\section*{The speed of a thermal wave and the threshold for oscillation}

\subsection*{Problem 1. A heat flux that lags}

\textbf{Lecturer.} Take a homogeneous, unbounded solid without heat sources, in which heat flows along $x$. Its temperature is $T=T_0+\theta(x,t)$ with $|\theta|\ll T_0$. The heat capacity per volume $C$, the conductivity $\kappa$ and a relaxation time $\tau$ are positive constants. The heat flux density $j$ is positive along $+x$, and subscripts $t$ and $x$ denote partial derivatives. Energy is conserved, and the flux obeys Cattaneo's law:
\begin{equation}\label{pair}
C\theta_t+j_x=0,\qquad \tau j_t+j=-\kappa\theta_x .
\end{equation}
Find an equation for the temperature alone, and the initial data it needs.

\paragraph{Solution.}
\textbf{Student.} I differentiate the second equation with respect to $x$ and insert $j_x=-C\theta_t$ from the first. With the diffusivity $\alpha=\kappa/C$ this gives
\begin{equation}\label{cat}
\tau\theta_{tt}+\theta_t=\alpha\theta_{xx}.
\end{equation}
It is of second order in time, so it needs both $\theta(x,0)$ and $\theta_t(x,0)=-j_x(x,0)/C$. But why call $\kappa$ a conductivity, when the flux is no longer $-\kappa\theta_x$?

\textbf{Lecturer.} Multiply the flux law by $e^{t/\tau}$ and integrate:
\begin{equation}
j(x,t)=j(x,0)\,e^{-t/\tau}-\frac{\kappa}{\tau}\int_0^t e^{-(t-t')/\tau}\,\theta_x(x,t')\,dt' .
\end{equation}
The flux is a weighted sum of earlier gradients, with memory time $\tau$. If the gradient is held constant, $j$ tends to $-\kappa\theta_x$, so $\kappa$ is the steady-state conductivity. Setting $\tau=0$ in \eqref{pair} gives Fourier's law.

\subsection*{Problem 2. The front}

\textbf{Lecturer.} Let $\theta$ and $j$ vanish for $x>0$ at $t=0$, and let them be square integrable at later times. Show that they vanish for $x>ct$, where
\begin{equation}\label{speed}
c=\sqrt{\alpha/\tau},
\end{equation}
and find what happens to a jump at $x=ct$.

\paragraph{Solution.}
\textbf{Student.} The diffusion equation spreads a point pulse into a Gaussian, which is nonzero at every distance at once. Equation \eqref{cat} still contains both diffusion terms, so why should it behave differently?

\textbf{Lecturer.} Express the flux as a temperature, $\phi=j/(Cc)$. Then \eqref{pair} becomes
\begin{equation}\label{sym}
\theta_t+c\phi_x=0,\qquad \phi_t+c\theta_x=-\phi/\tau .
\end{equation}
Multiply the first equation by $\theta$, the second by $\phi$, and add:
\begin{equation}\label{bal}
\tfrac12(\theta^2+\phi^2)_t+c(\theta\phi)_x=-\phi^2/\tau .
\end{equation}
For any $x_0>0$, define $W(t)$ as the integral of $\tfrac12(\theta^2+\phi^2)$ from $x_0+ct$ to infinity. At the lower limit, the motion of that limit contributes $-\tfrac12c(\theta^2+\phi^2)$ to $dW/dt$, and the transport term contributes $c\theta\phi$. Together they make a square:
\begin{equation}
\frac{dW}{dt}=-\frac c2(\theta-\phi)^2\Big|_{x_0+ct}-\frac1\tau\int_{x_0+ct}^\infty\phi^2\,dx\le0 .
\end{equation}
$W$ starts at zero, cannot grow and cannot be negative. It therefore stays zero, and the solid beyond $x=ct$ is undisturbed.

\textbf{Student.} That is an upper bound. It does not show that anything travels as fast as $c$.

\textbf{Lecturer.} Add and subtract the equations \eqref{sym}. The combinations $w_\pm=\theta\pm\phi$ obey
\begin{equation}\label{char}
(\partial_t\pm c\,\partial_x)\,w_\pm=\mp\frac{w_+-w_-}{2\tau}.
\end{equation}
Let square brackets denote the jump of a quantity across a point moving at velocity $V$. The right sides are bounded, so integration across that point gives $(V-c)[w_+]=0$ and $(V+c)[w_-]=0$. A jump must therefore move at $+c$ or $-c$. For $V=c$ we have $[w_-]=0$ and $[\theta]=[w_+]/2$. Subtracting the equation for $w_+$ on the two sides of the jump gives $d[w_+]/dt=-[w_+]/(2\tau)$, so
\begin{equation}\label{jump}
[\theta](t)=[\theta](0)\,e^{-t/2\tau}.
\end{equation}
The front travels at $c$, and its height falls by a factor $e$ over the distance $2c\tau$.

\subsection*{Problem 3. Gray phonons}

\textbf{Student.} So far $\alpha$ and $\tau$ are independent, and $c$ could be anything. What ties it to the carriers of heat?

\textbf{Lecturer.} Take an isotropic gas of gray phonons: they have a linear dispersion, one speed $v$ and scattering times independent of frequency. Let $\xi$ be the cosine of the angle between a phonon's direction and the $x$ axis, and write $\langle f\rangle=\tfrac12\int_{-1}^1f\,d\xi$. The excess energy density $E(x,\xi,t)$ is normalised so that
\begin{equation}
u=\langle E\rangle=C\theta,\qquad j=v\langle\xi E\rangle .
\end{equation}
Resistive scattering, with time $\tau$, drives $E$ towards the isotropic value $u$. Normal scattering, with time $\tau_{\mathrm N}$, conserves energy and crystal momentum, whose density is $j/v^2$. It drives $E$ towards $u+3\xi j/v$, which carries the same $u$ and $j$. The kinetic equation of the model is
\begin{equation}\label{kin}
E_t+v\xi E_x=-\frac{E-u}{\tau}-\frac{E-u-3\xi j/v}{\tau_{\mathrm N}} .
\end{equation}
Derive \eqref{pair} under the closure premise that $E$ keeps the form $u+3\xi j/v$, and find $c$.

\paragraph{Solution.}
\textbf{Student.} I use $\langle\xi\rangle=0$ and $\langle\xi^2\rangle=1/3$. Averaging \eqref{kin} removes both scattering terms and leaves $u_t+j_x=0$. Multiplying by $v\xi$ before averaging removes the normal term and leaves $j_t+v^2\langle\xi^2E\rangle_x=-j/\tau$. With the Legendre polynomial $P_2=(3\xi^2-1)/2$ and the moment $p=\langle P_2E\rangle$, I have $\langle\xi^2E\rangle=u/3+2p/3$, so
\begin{equation}\label{flux}
j_t+\frac j\tau+\frac{v^2}{3}u_x=-\frac{2v^2}{3}p_x .
\end{equation}
The closure makes $p=0$. What remains is Cattaneo's law, with
\begin{equation}\label{gray}
\kappa=\tfrac13Cv^2\tau,\qquad \alpha=\tfrac13v^2\tau,\qquad c=\frac{v}{\sqrt3}.
\end{equation}
But a phonon with $\xi=1$ moves along $x$ at $v$, so it outruns your front.

\textbf{Lecturer.} In \eqref{kin} it does. The terms proportional to $E$ on the right show that the unscattered share of such phonons decays as $e^{-t/\tau_{\mathrm s}}$, where
\begin{equation}
\frac1{\tau_{\mathrm s}}=\frac1\tau+\frac1{\tau_{\mathrm N}} .
\end{equation}
The speed $v/\sqrt3$ is the front speed of the closed equations. It equals $v\langle\xi^2\rangle^{1/2}$, the root mean square of the velocity component along $x$. Problem 6 derives the correction from $p$.

\subsection*{Problem 4. A sinusoidal profile}

\textbf{Lecturer.} Prepare $\theta=A_0\cos qx$ with $j=0$, for a real wavenumber $q>0$. Solve \eqref{cat} and decide for which $q$ the amplitude oscillates, meaning that it changes sign again and again.

\paragraph{Solution.}
\textbf{Student.} I put $\theta=A(t)\cos qx$ and write dots for time derivatives:
\begin{equation}\label{osc}
\ddot A+\frac{\dot A}{\tau}+c^2q^2A=0,\qquad A(0)=A_0,\quad \dot A(0)=0 .
\end{equation}
The trial solution $e^{st}$ gives $\tau s^2+s+\alpha q^2=0$, with roots
\begin{equation}\label{roots}
s_\pm=\frac{-1\pm\sqrt{1-4\alpha\tau q^2}}{2\tau}.
\end{equation}
They are complex if and only if
\begin{equation}\label{thr}
q>q_{\mathrm c}=\frac1{2\sqrt{\alpha\tau}}=\frac1{2c\tau}.
\end{equation}
For $q>q_{\mathrm c}$ the initial data select
\begin{equation}\label{above}
A=A_0e^{-t/2\tau}\Big(\cos\omega t+\frac{\sin\omega t}{2\omega\tau}\Big),\qquad \omega=c\sqrt{q^2-q_{\mathrm c}^2}.
\end{equation}
For $q<q_{\mathrm c}$ they select
\begin{equation}
A=A_0e^{-t/2\tau}\Big(\cosh\gamma t+\frac{\sinh\gamma t}{2\gamma\tau}\Big),\qquad \gamma=c\sqrt{q_{\mathrm c}^2-q^2},
\end{equation}
and at $q=q_{\mathrm c}$ the solution is $A_0e^{-t/2\tau}(1+t/2\tau)$. The last two keep their sign. But could a different initial flux make them oscillate?

\textbf{Lecturer.} A nonzero combination of two real exponentials has at most one zero, and so has an exponential times a linear function. The initial flux can therefore produce one sign change at most, and \eqref{thr} is the condition for oscillation. In terms of the spatial period $\Lambda=2\pi/q$ it reads
\begin{equation}\label{period}
\Lambda<\Lambda_{\mathrm c}=4\pi\sqrt{\alpha\tau}=4\pi c\tau .
\end{equation}
For $q\ll q_{\mathrm c}$, expanding the slow root gives $s_+=-\alpha q^2(1+\alpha\tau q^2+\dots)$, whose leading term is the decay rate from Fourier's law.

\textbf{Student.} My profile stands still, so why is this a threshold for propagation? And Problem 2 gave a moving front with no threshold at all.

\textbf{Lecturer.} Use $2\cos\omega t\cos qx=\cos(qx-\omega t)+\cos(qx+\omega t)$, and the corresponding identity for the sine term. Above the threshold your profile is a pair of damped waves running in opposite directions, with phase speed
\begin{equation}
\frac\omega q=c\sqrt{1-q_{\mathrm c}^2/q^2}.
\end{equation}
Below it the roots are real, and the crests of each mode stay in place. A jump contains arbitrarily large wavenumbers. As $q\to\infty$ the phase speed tends to $c$ while the amplitude decays as $e^{-t/2\tau}$, in agreement with \eqref{jump}.

\subsection*{Problem 5. The depth of the first reversal}

\textbf{Lecturer.} For $q>q_{\mathrm c}$, find the greatest reversed amplitude as a fraction $D$ of $A_0$. Then take a model semiconductor that obeys \eqref{cat}, with assumed values $\alpha=$ 1 cm$^2$/s and $\tau=$ 10 ps. Which periods of a sinusoidal hot-spot pattern oscillate, and which reach $D\ge$ 0.1?

\paragraph{Solution.}
\textbf{Student.} Differentiating \eqref{above} and using $\omega^2+1/(4\tau^2)=c^2q^2$, I get
\begin{equation}
\dot A=-A_0\frac{c^2q^2}{\omega}\,e^{-t/2\tau}\sin\omega t .
\end{equation}
The extrema lie at multiples of $\pi/\omega$ and shrink with time. The deepest reversal is thus the first, at $t_1=\pi/\omega$, where $A=-DA_0$ with
\begin{equation}\label{depth}
D=\exp\Big(-\frac{\pi}{2\omega\tau}\Big)=\exp\Big(-\frac{\pi}{\sqrt{q^2/q_{\mathrm c}^2-1}}\Big).
\end{equation}
This tends to zero at the threshold. To reach a prescribed $D$ between 0 and 1, I need
\begin{equation}
\frac q{q_{\mathrm c}}\ge\sqrt{1+\frac{\pi^2}{\ln^2(1/D)}},
\end{equation}
which is 1.69 for $D=$ 0.1. The model semiconductor has $c=$ 3.16 km/s. Its patterns oscillate for periods below 397 nm and reach the prescribed depth for periods up to 235 nm.

But just after $A$ passes through zero, heat is flowing from colder to warmer places. Doesn't that violate the second law?

\textbf{Lecturer.} The entropy depends on the flux as well as on the temperature. In the gray model, assign to each direction the temperature belonging to its energy density. The derivative of entropy with respect to energy is $1/T$, so to second order the excess entropy per volume is $u/T_0-\langle E^2\rangle/(2CT_0^2)$. The closure gives
\begin{equation}
\langle E^2\rangle=u^2+3j^2/v^2=C^2(\theta^2+\phi^2).
\end{equation}
Integrate over one spatial period, in which the total energy is constant. By \eqref{bal}, the entropy $S$ per cross-sectional area obeys
\begin{equation}
\frac{dS}{dt}=\frac{C}{T_0^2\tau}\int_0^\Lambda\phi^2\,dx\ge0 ,
\end{equation}
during the reversal as at other times.

\subsection*{Problem 6. The price of the closure}

\textbf{Student.} I still distrust $p=0$. For gray phonons the threshold lies at $q_{\mathrm c}v\tau=\sqrt3/2$, so the profile changes appreciably within one resistive mean free path $v\tau$. Why should the angular distribution stay so simple?

\textbf{Lecturer.} Both kinds of scattering relax $p$, so the length to compare is $v\tau_{\mathrm s}$. Assume $qv\tau_{\mathrm s}\ll1$ and fields that change little during $\tau_{\mathrm s}$. Find $p$ to leading order, and the resulting shift of the threshold.

\paragraph{Solution.}
\textbf{Student.} I multiply \eqref{kin} by $P_2$ and average, using $\xi P_2=\tfrac25\xi+\tfrac35P_3$ with $P_3=(5\xi^3-3\xi)/2$:
\begin{equation}
p_t+\tfrac25j_x+\tfrac35v\langle P_3E\rangle_x=-\frac p{\tau_{\mathrm s}} .
\end{equation}
By the premise of slow change, I drop $p_t$ against $p/\tau_{\mathrm s}$. The moment $\langle P_3E\rangle$ also relaxes in the time $\tau_{\mathrm s}$ and is driven by $vp_x$, so it is of order $qv\tau_{\mathrm s}p$. Its term is then of relative order $(qv\tau_{\mathrm s})^2$, and I drop it too. This leaves $p=-\tfrac25\tau_{\mathrm s}j_x$, and \eqref{flux} becomes
\begin{equation}
j_t+\frac j\tau+c^2u_x=\nu j_{xx},\qquad \nu=\tfrac4{15}v^2\tau_{\mathrm s}.
\end{equation}
For my profile $j$ is proportional to $\sin qx$, so the new term adds to the damping:
\begin{equation}\label{visc}
\ddot A+2\Gamma\dot A+c^2q^2A=0,\qquad \Gamma=\frac{1+\nu\tau q^2}{2\tau}.
\end{equation}
Oscillation now requires $cq>\Gamma$. The steps of Problem 5 give the depth
\begin{equation}\label{depth2}
D'=\exp\Big(-\frac{\pi\Gamma}{\sqrt{c^2q^2-\Gamma^2}}\Big).
\end{equation}
But $cq=\Gamma$ is a quadratic equation for $q$, so I have two thresholds.

\textbf{Lecturer.} With $\epsilon=\nu/(c^2\tau)=4\tau_{\mathrm s}/(5\tau)$, its roots are
\begin{equation}\label{shift}
q_-=\frac{2q_{\mathrm c}}{1+\sqrt{1-\epsilon}},\qquad q_+=\frac{5\sqrt3}{4v\tau_{\mathrm s}}\big(1+\sqrt{1-\epsilon}\big).
\end{equation}
The upper root has $q_+v\tau_{\mathrm s}>2$, which lies outside our premise, so we draw no conclusion from it. The lower root is $q_{\mathrm c}(1+\tau_{\mathrm s}/5\tau)$ to first order in $\tau_{\mathrm s}/\tau$. At the threshold
\begin{equation}
q_{\mathrm c}v\tau_{\mathrm s}=\frac{\sqrt3}{2}\,\frac{\tau_{\mathrm N}}{\tau+\tau_{\mathrm N}},
\end{equation}
so the premise holds there when $\tau_{\mathrm N}\ll\tau$. Without normal scattering it is not met, and your objection stands. With $\tau_{\mathrm N}\ll\tau$, equation \eqref{visc} reduces to \eqref{osc} for wavenumbers that also satisfy $\nu\tau q^2\ll1$.

\subsection*{Problem 7. A cold insulating crystal}

\textbf{Lecturer.} Represent a sodium fluoride crystal at $T_0=$ 15 K by a model insulator with three gray phonon branches, whose linear dispersion extends to all thermally occupied states. Its assumed parameters are $v=$ 3.5 km/s, $\tau=$ 500 ns and $\tau_{\mathrm N}=$ 10 ns. The results belong to this model and are not measured properties of sodium fluoride. Find the conductivity, the front speed and the threshold. Then follow profiles with periods of 20 mm and 4 mm, and check the closure.

\paragraph{Solution.}
\textbf{Student.} Integrating the Bose distribution over the phonon wavenumber $K$ gives the energy density
\begin{equation}
U=\frac3{2\pi^2}\int_0^\infty\frac{\hbar vK^3\,dK}{e^{\hbar vK/k_{\mathrm B}T}-1}=\frac{\pi^2(k_{\mathrm B}T)^4}{10(\hbar v)^3}.
\end{equation}
Its temperature derivative at $T_0$ is
\begin{equation}
C=\frac{2\pi^2}{5}k_{\mathrm B}\Big(\frac{k_{\mathrm B}T_0}{\hbar v}\Big)^3,
\end{equation}
or 9.63 kJ/(m$^3$\,K). From \eqref{gray}, $\alpha=$ 2.04 m$^2$/s, $\kappa=$ 19.7 kW/(m\,K) and $c=$ 2.02 km/s. In the closed equations a jump falls by a factor $e$ over 2.02 mm. Equations \eqref{thr} and \eqref{period} give $q_{\mathrm c}=$ 0.495 mm$^{-1}$ and $\Lambda_{\mathrm c}=$ 12.7 mm.

The period of 20 mm has $q/q_{\mathrm c}=$ 0.635, so it decays without changing sign. The slow root of \eqref{roots} gives a decay time of 4.40 $\mu$s, against $1/(\alpha q^2)=$ 4.96 $\mu$s from Fourier's law.

The period of 4 mm has $q/q_{\mathrm c}=$ 3.17, so it oscillates, with $\omega=$ 3.01 rad/$\mu$s and phase speed 1.92 km/s. At $t_1=$ 1.04 $\mu$s the warm and cold stripes have changed places, and \eqref{depth} gives $D=$ 0.352. Fourier's law gives $A=A_0e^{-\alpha q^2t}$, which has no reversal.

The profile with period 4 mm swings through zero to $A/A_0=-D$ and then rings down, while the profiles with period 20 mm and with the threshold period $\Lambda_{\mathrm c}=$ 12.7 mm decay without changing sign. These three curves show $A/A_0$ against time from \eqref{osc}, with $c=$ 2.02 km/s and $\tau=$ 500 ns, and they start with zero slope because the initial flux vanishes. The fourth curve is Fourier's law for the shortest period with the same $\alpha$: it falls at once and has almost reached zero by the time $t_1$ of the deepest reversal.

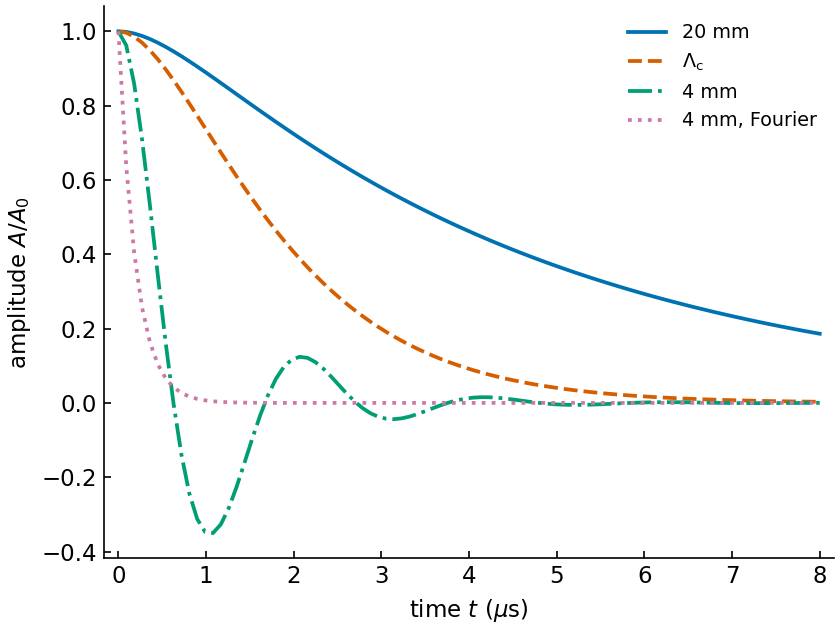

\textbf{Lecturer.} For the closure, $\tau_{\mathrm s}=$ 9.80 ns. The shorter period has $qv\tau_{\mathrm s}=$ 0.0539 and $\nu\tau q^2=$ 0.0395. Its complex roots have modulus $cq$, so the change during one scattering time is measured by $cq\tau_{\mathrm s}=$ 0.0311. All three numbers are below a tenth, and they are smaller still for the longer period. Equation \eqref{shift} raises the threshold by 0.40\,\%, and \eqref{depth2} lowers the depth to $D'=$ 0.337. The longer period still decays without oscillating, and the shorter one still oscillates.

\textbf{Student.} But the resistive time was assumed. How much of the answer depends on it?

\textbf{Lecturer.} Both $C$ and $\tau$ cancel from $c=v/\sqrt3$, so the front speed rests on the assumed $v$ alone. The threshold period $\Lambda_{\mathrm c}=4\pi v\tau/\sqrt3$ is proportional to $\tau$. By \eqref{period}, the profile with period 4 mm oscillates for every $\tau$ above $\Lambda/(4\pi c)=$ 158 ns. With the assumed values, Cattaneo's equation gives the model crystal at 15 K a front speed of 2.02 km/s, and a sinusoidal profile oscillates if and only if its period is below 12.7 mm.